# Superposed atoms: a false variational bound and the Harris-type energy

The Hartree–Fock energy expression, evaluated on a superposition of atomic densities (SAD), is not an upper bound to the Hartree–Fock energy. The attempt in Section 2 treats it as one and is **wrong**.

## 1. Conventions and model

Take $N=2m$ electrons in a finite basis of real, normalised functions $\chi_\mu$ with overlap matrix $S$ and one-electron matrix $h$. Density matrices are real, symmetric and summed over spin, with $\operatorname{Tr}DS=N$. Two-electron integrals are in chemists' notation. The geometry is fixed, and the constant nuclear repulsion is dropped. Define

$$G(D)_{\mu\nu}=\sum_{\lambda\sigma}D_{\lambda\sigma}\left[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\right],\qquad F(D)=h+G(D),$$

$$E(D)=\operatorname{Tr}Dh+Q(D),\qquad Q(X)=\tfrac12\operatorname{Tr}XG(X).\tag{1}$$

$G$ is linear, and the symmetry of the integrals gives $\operatorname{Tr}XG(Y)=\operatorname{Tr}YG(X)$. Hence, for any symmetric $X$ and $Y$,

$$E(Y)=E(X)+\operatorname{Tr}(Y-X)F(X)+Q(Y-X).\tag{2}$$

*Occupations* are counted per spin: they are the eigenvalues of $\tfrac12DS$. A closed-shell determinant has $m$ occupations equal to 1 and the rest 0, so that $DSD=2D$. For such a $D$, $E(D)$ is the expectation value of the Hamiltonian. Its minimum over these determinants is $E_{\rm HF}$.

One self-consistent-field (SCF) step maps an input to an output:

$$F(D_{\rm in})c_k=\varepsilon_kSc_k,\qquad c_k^TSc_l=\delta_{kl},\qquad D_{\rm out}=2\sum_{i=1}^{m}c_ic_i^T.\tag{3}$$

The eigenvalues ascend; $i\le m$ labels occupied and $a>m$ empty orbitals. $D_{\rm out}$ is a determinant whatever the input.

**Model of LiF.** Keep four electrons ($m=2$) in three functions: $\chi_1$ = Li 1s, $\chi_2$ = Li 2s, $\chi_3$ = F 2p along the bond. The other eight electrons of fluorine are frozen into $h$. The two-electron integrals are defined by the Mulliken form

$$(\mu\nu|\lambda\sigma)=\sum_{p,q=1}^{3}\gamma_{pq}(M_p)_{\mu\nu}(M_q)_{\lambda\sigma},\qquad (M_p)_{\mu\nu}=\tfrac12S_{\mu\nu}(\delta_{p\mu}+\delta_{p\nu}).$$

All entries of the symmetric matrices $S$, $h$ and $\gamma$ are assumed parameters. Every number below belongs to this model and not to the real molecule.

| Index pair | $S$ | $h$ (eV) | $\gamma$ (eV) |
|---|---|---|---|
| 11 | 1 | −120 | 40 |
| 22 | 1 | −28 | 7 |
| 33 | 1 | −50 | 20 |
| 12 | 0 | 0 | 8 |
| 13 | 0.1 | −12 | 9 |
| 23 | 0.2 | −9.5 | 6 |

A SAD guess places the fragment density matrices in diagonal blocks. Spin-averaged neutral atoms Li + F and the ions Li⁺ + F⁻ give, respectively,

$$D_{\rm neu}=\operatorname{diag}(2,1,1),\qquad D_{\rm ion}=\operatorname{diag}(2,0,2).$$

## 2. The wrong attempt

**W1.** Both guesses hold the right number of electrons: $\operatorname{Tr}D_{\rm neu}S=\operatorname{Tr}D_{\rm ion}S=4$.

**W2.** Each fragment has occupations between 0 and 1. Their sum is therefore the density matrix of an admissible trial state, with energy $E(D_{\rm SAD})$.

**W3.** By the variational principle, $E_{\rm HF}\le E(D_{\rm SAD})$, and the lower of two such values is the better bound.

**W4.** Equation (1) gives $E(D_{\rm neu})$ = -231.640 eV and $E(D_{\rm ion})$ = -244.390 eV.

**Wrong answer.** "$E_{\rm HF}$ is at most -244.390 eV, and the ionic fragments give a bound better by 12.750 eV than the neutral ones."

## 3. The symptom

**The iteration ends above the supposed bound.** One step from $D_{\rm ion}$ raises the energy to -243.171 eV. Repeating (3) converges to a self-consistent determinant $D_*$ with energy $E_*$ = -243.228 eV, still above $E(D_{\rm ion})$.

**No state reaches the supposed bound.** To exclude a lower SCF solution as the explanation, diagonalise the model Hamiltonian in the full four-electron space. Four electrons in three orbitals are two holes in the filled space, whose density matrix is $D_f=2S^{-1}$. Each hole has the one-particle matrix $-F_f$, with $F_f=F(D_f)$, and the holes repel through the same integrals as electrons. For one hole of each spin,

$$\Big[\sum_{pq}\gamma_{pq}M_p\otimes M_q-F_f\otimes S-S\otimes F_f\Big]C=\big[E-E(D_f)\big](S\otimes S)\,C.$$

This $9\times9$ problem contains the singlets and one component of each triplet. Its lowest root is thus the ground-state energy of the model, $E_{\rm CI}$ = -243.269 eV, and

$$E_{\rm CI}\le E_{\rm HF}\le E_*.$$

$E(D_{\rm ion})$ lies 1.121 eV *below* $E_{\rm CI}$. It is not the expectation value of the Hamiltonian in any four-electron state.

**One diagonalisation already shows the defect.** Let $F$ have the orbitals $c_k$ and output $D_{\rm out}$ of (3), and let $D$ be any matrix with $\operatorname{Tr}DS=2m$. The weights $w_k=\tfrac12c_k^TSDSc_k$ sum to $m$. As Rayleigh quotients, they lie between the smallest and largest occupation of $D$. Since $\operatorname{Tr}DF=2\sum_kw_k\varepsilon_k$, any $\eta$ between $\varepsilon_m$ and $\varepsilon_{m+1}$ gives

$$\operatorname{Tr}(D_{\rm out}-D)F=-2\sum_i(1-w_i)(\eta-\varepsilon_i)-2\sum_aw_a(\varepsilon_a-\eta).\tag{4}$$

If all occupations of $D$ lie in $[0,1]$, the right side is at most zero. For $D=D_{\rm ion}$ and $F=F(D_{\rm ion})$ the left side is positive, 1.507 eV. $D_{\rm ion}$ is positive semidefinite, so no $w_k$ is negative. Some $w_i$ must exceed 1.

## 4. The faulty line

The fault is **W2**. In any fermion state, pure or mixed, a normalised spin orbital with annihilation operator $\hat b$ has the occupation

$$\langle\hat b^\dagger\hat b\rangle=1-\langle\hat b\,\hat b^\dagger\rangle\le1.$$

W1 fixes the sum of the occupations and leaves this condition open.

For a diagonal guess with $D_{\mu\mu}=2f_\mu$ and $f_\mu\ge0$, the occupation of the function $\chi_\kappa$ is

$$\tfrac12(SDS)_{\kappa\kappa}=f_\kappa+\sum_{\mu\ne\kappa}f_\mu S_{\kappa\mu}^2.\tag{5}$$

This is a Rayleigh quotient, so the largest occupation is at least as large. A filled fragment orbital that overlaps another occupied one therefore forces an occupation above 1. Both guesses have $f_1=1$, $f_3>0$ and $s\equiv S_{13}\ne0$.

- The occupations of $D_{\rm neu}$ are 1.010, 0.594 and 0.396.
- The occupations of $D_{\rm ion}$ are $1+s$, $1-s$ and 0. The first two, 1.100 and 0.900, belong to the orbitals $\phi_\pm=(\chi_1\pm\chi_3)/\sqrt{2(1\pm s)}$.

Neither guess is the density matrix of a state, and W3 has lost its premise for both.

**Where the spurious energy comes from.** The determinant built from the same ionic orbitals $\chi_1$ and $\chi_3$ fills $\phi_+$ and $\phi_-$ with occupation 1 each. In the block of indices 1 and 3, its density matrix and the excess $\Delta=D_{\rm ion}-D_{\rm det}$ are

$$D_{\rm det}=\frac{2}{1-s^2}\begin{pmatrix}1&-s\\-s&1\end{pmatrix},\qquad \Delta=\frac{2s}{1-s^2}\begin{pmatrix}-s&1\\1&-s\end{pmatrix}.$$

Equation (2), with $F=F(D_{\rm det})$, gives

$$E(D_{\rm ion})-E(D_{\rm det})=\frac{4s}{1-s^2}\Big[F_{13}-\frac s2(F_{11}+F_{33})\Big]+Q(\Delta).\tag{6}$$

The first term equals $2s(F_{++}-F_{--})$, where

$$F_{\pm\pm}=\langle\phi_\pm|F|\phi_\pm\rangle=\frac{F_{11}+F_{33}\pm2F_{13}}{2(1\pm s)}.$$

In the model $F_{++}<F_{--}$. The superposition moves $2s$ electrons from $\phi_-$ into the lower orbital $\phi_+$, which is already full, and counts this forbidden transfer as a gain in energy.

## 5. The mended derivation

Use the guess to build a Fock matrix, and apply the variational principle to the output determinant.

**Step 1: the Harris-type energy.** For any symmetric $D_{\rm in}$ define

$$E_{\rm H}=2\sum_{i=1}^m\varepsilon_i-\tfrac12\operatorname{Tr}D_{\rm in}G(D_{\rm in}),\tag{7}$$

with the eigenvalues of $F(D_{\rm in})$; the factor 2 counts spin. By (3), $2\sum_i\varepsilon_i=\operatorname{Tr}D_{\rm out}F(D_{\rm in})$. By (1), $E(D_{\rm in})=\operatorname{Tr}D_{\rm in}F(D_{\rm in})-Q(D_{\rm in})$. Together these give

$$E_{\rm H}=E(D_{\rm in})+\operatorname{Tr}(D_{\rm out}-D_{\rm in})F(D_{\rm in}).\tag{8}$$

**Step 2: the identity.** Put $X=D_{\rm in}$ and $Y=D_{\rm out}$ in (2). The first two terms on the right are (8), so

$$\boxed{E(D_{\rm out})-E_{\rm H}=\tfrac12\operatorname{Tr}(D_{\rm out}-D_{\rm in})\,G(D_{\rm out}-D_{\rm in})}\tag{9}$$

No term has been dropped. The derivation uses neither idempotency of $D_{\rm in}$ nor any limit on its occupations.

**Step 3: the valid bound.** $D_{\rm out}$ is a determinant, so W3 is replaced by

$$E_{\rm HF}\le E(D_{\rm out})=E_{\rm H}+Q(D_{\rm out}-D_{\rm in}).\tag{10}$$

$E_{\rm H}$ requires one Fock matrix and one diagonalisation. The bound requires a second Fock matrix.

**Step 4: the order of the error.** Let $D_*$ reproduce itself under (3), with $F_*=F(D_*)$ and a gap $\varepsilon_{m+1}>\varepsilon_m$. In the model this gap is 13.21 eV. Write $\delta=D_{\rm in}-D_*$. Equation (2) gives

$$E(D_{\rm in})-E_*=\operatorname{Tr}\delta F_*+Q(\delta),\tag{11}$$

which contains a term linear in $\delta$.

For $E_{\rm H}$, apply second-order perturbation theory to $F(D_{\rm in})=F_*+G(\delta)$. Couplings between two occupied orbitals cancel in the eigenvalue sum, leaving

$$2\sum_i\varepsilon_i=\operatorname{Tr}D_*F_*+\operatorname{Tr}D_*G(\delta)-R(\delta)+O(\delta^3),$$

$$R(\delta)=2\sum_{i,a}\frac{\big[c_a^{*T}G(\delta)\,c_i^*\big]^2}{\varepsilon_a^*-\varepsilon_i^*}\ge0.$$

Here stars mark the orbitals and eigenvalues of $F_*$. The subtracted term in (7) is

$$Q(D_{\rm in})=Q(D_*)+\operatorname{Tr}D_*G(\delta)+Q(\delta).$$

The linear terms cancel, and $E_*=\operatorname{Tr}D_*F_*-Q(D_*)$. Therefore

$$E_{\rm H}-E_*=-Q(\delta)-R(\delta)+O(\delta^3).\tag{12}$$

The error of $E_{\rm H}$ is of second order in the input error, whether or not the input is idempotent.

**Step 5: the sign.** The occupations of $D_*$ are 0 and 1, so (4) gives $\operatorname{Tr}D_{\rm out}F(D_{\rm in})\le\operatorname{Tr}D_*F(D_{\rm in})$. Subtract $Q(D_{\rm in})$ from both sides:

$$E_{\rm H}\le E_*-Q(\delta).\tag{13}$$

This holds for $\delta$ of any size. An input with $Q(\delta)>0$ thus puts $E_{\rm H}$ below $E_*$. For $Q(\delta)<0$, (13) allows $E_{\rm H}$ to lie above $E_*$.

## 6. Size of the error in the LiF model

| Quantity (eV) | Neutral fragments | Ionic fragments |
|---|---|---|
| $E(D_{\rm in})-E_*$ | 11.588 | -1.162 |
| linear term $\operatorname{Tr}\delta F_*$ | 11.193 | -0.738 |
| quadratic term $Q(\delta)$ | 0.395 | -0.423 |
| $E_{\rm H}-E_*$, from (7) | -0.595 | 0.345 |
| second-order value $-Q(\delta)-R(\delta)$ | -0.605 | 0.352 |
| $Q(D_{\rm out}-D_{\rm in})$ | 0.721 | -0.287 |
| $E(D_{\rm out})-E_*$ | 0.126 | 0.058 |

By (11), the second and third rows add up to the first. By (9), the fourth and sixth add up to the last.

**The false bound.** Since $E_{\rm CI}\le E_{\rm HF}\le E_*$, the wrong answer lies below $E_{\rm HF}$ by at least 1.121 eV and at most 1.162 eV. Equation (6) splits $E(D_{\rm ion})-E_*$ into three parts:

- the forbidden transfer $2s(F_{++}-F_{--})$, -1.414 eV;
- the quadratic term $Q(\Delta)$, -0.178 eV;
- the relaxation still missing from the ionic determinant, $E(D_{\rm det})-E_*$, 0.431 eV.

The two overlap terms outweigh the missing relaxation, which puts $E(D_{\rm ion})$ below $E_*$.

**Order of the errors.** Scale $\delta$ by $1/10$. The error of $E(D_{\rm in})$ shrinks by a factor of 10.3 for the neutral guess and 14.9 for the ionic guess. The error of $E_{\rm H}$ shrinks by factors of 98.5 and 98.3, respectively. For the ionic guess both terms of (11) are negative, so $E(D_*+x\delta)<E_*$ for every $x>0$: inputs arbitrarily close to $D_*$ still undercut $E_*$.

How far can the input move from $D_*$ towards $D_{\rm ion}$ before $E(D_{\rm in})$ falls below the energy of every state? The plot follows $E(D_{\rm in})$ and $E_{\rm H}$ along $D_{\rm in}=D_*+x\delta$, with $\delta=D_{\rm ion}-D_*$ and the model parameters fixed: $E(D_{\rm in})$ crosses $E_*$ with a slope of -0.738 eV and drops below $E_{\rm CI}$ already at $x$ = 0.053. In contrast, $E_{\rm H}$ is stationary at $x=0$ and stays close to the parabola of (12) all the way to the ionic guess at $x=1$.

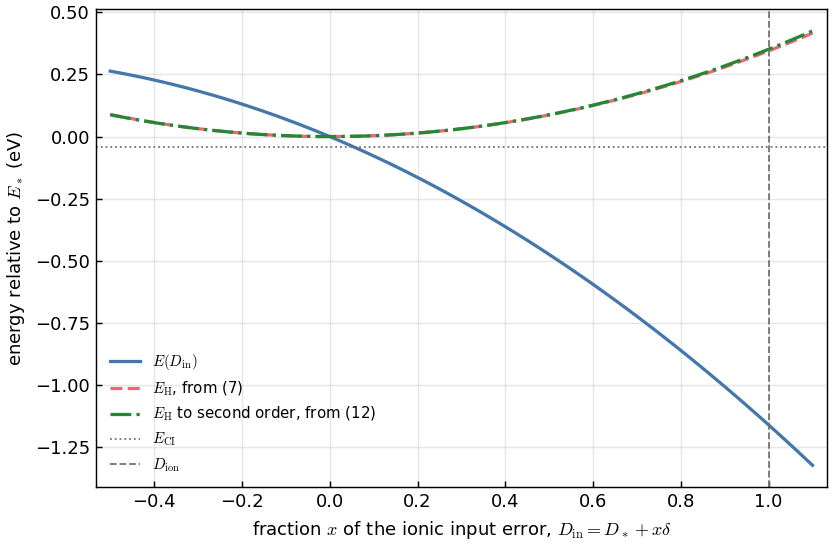

**$E_{\rm H}$ is no bound either.** For both guesses $E_{\rm H}$ is closer to $E_*$ than $E(D_{\rm in})$ is. The ionic guess puts it above $E_*$. The neutral guess has $Q(\delta)>0$ and puts it below $E_*$, as (13) requires, and even 0.555 eV below $E_{\rm CI}$.

**Neutral against ionic.** The neutral value minus the ionic value is 12.750 eV for $E(D_{\rm in})$, -0.940 eV for $E_{\rm H}$ and 0.068 eV for $E(D_{\rm out})$. Of these, the last compares two upper bounds.

**Mended answer.** By (10), $E_{\rm HF}$ is at most -243.103 eV from neutral fragments and at most -243.171 eV from ionic fragments. The ionic start gives the better bound by 0.068 eV, in place of the 12.750 eV of the wrong attempt.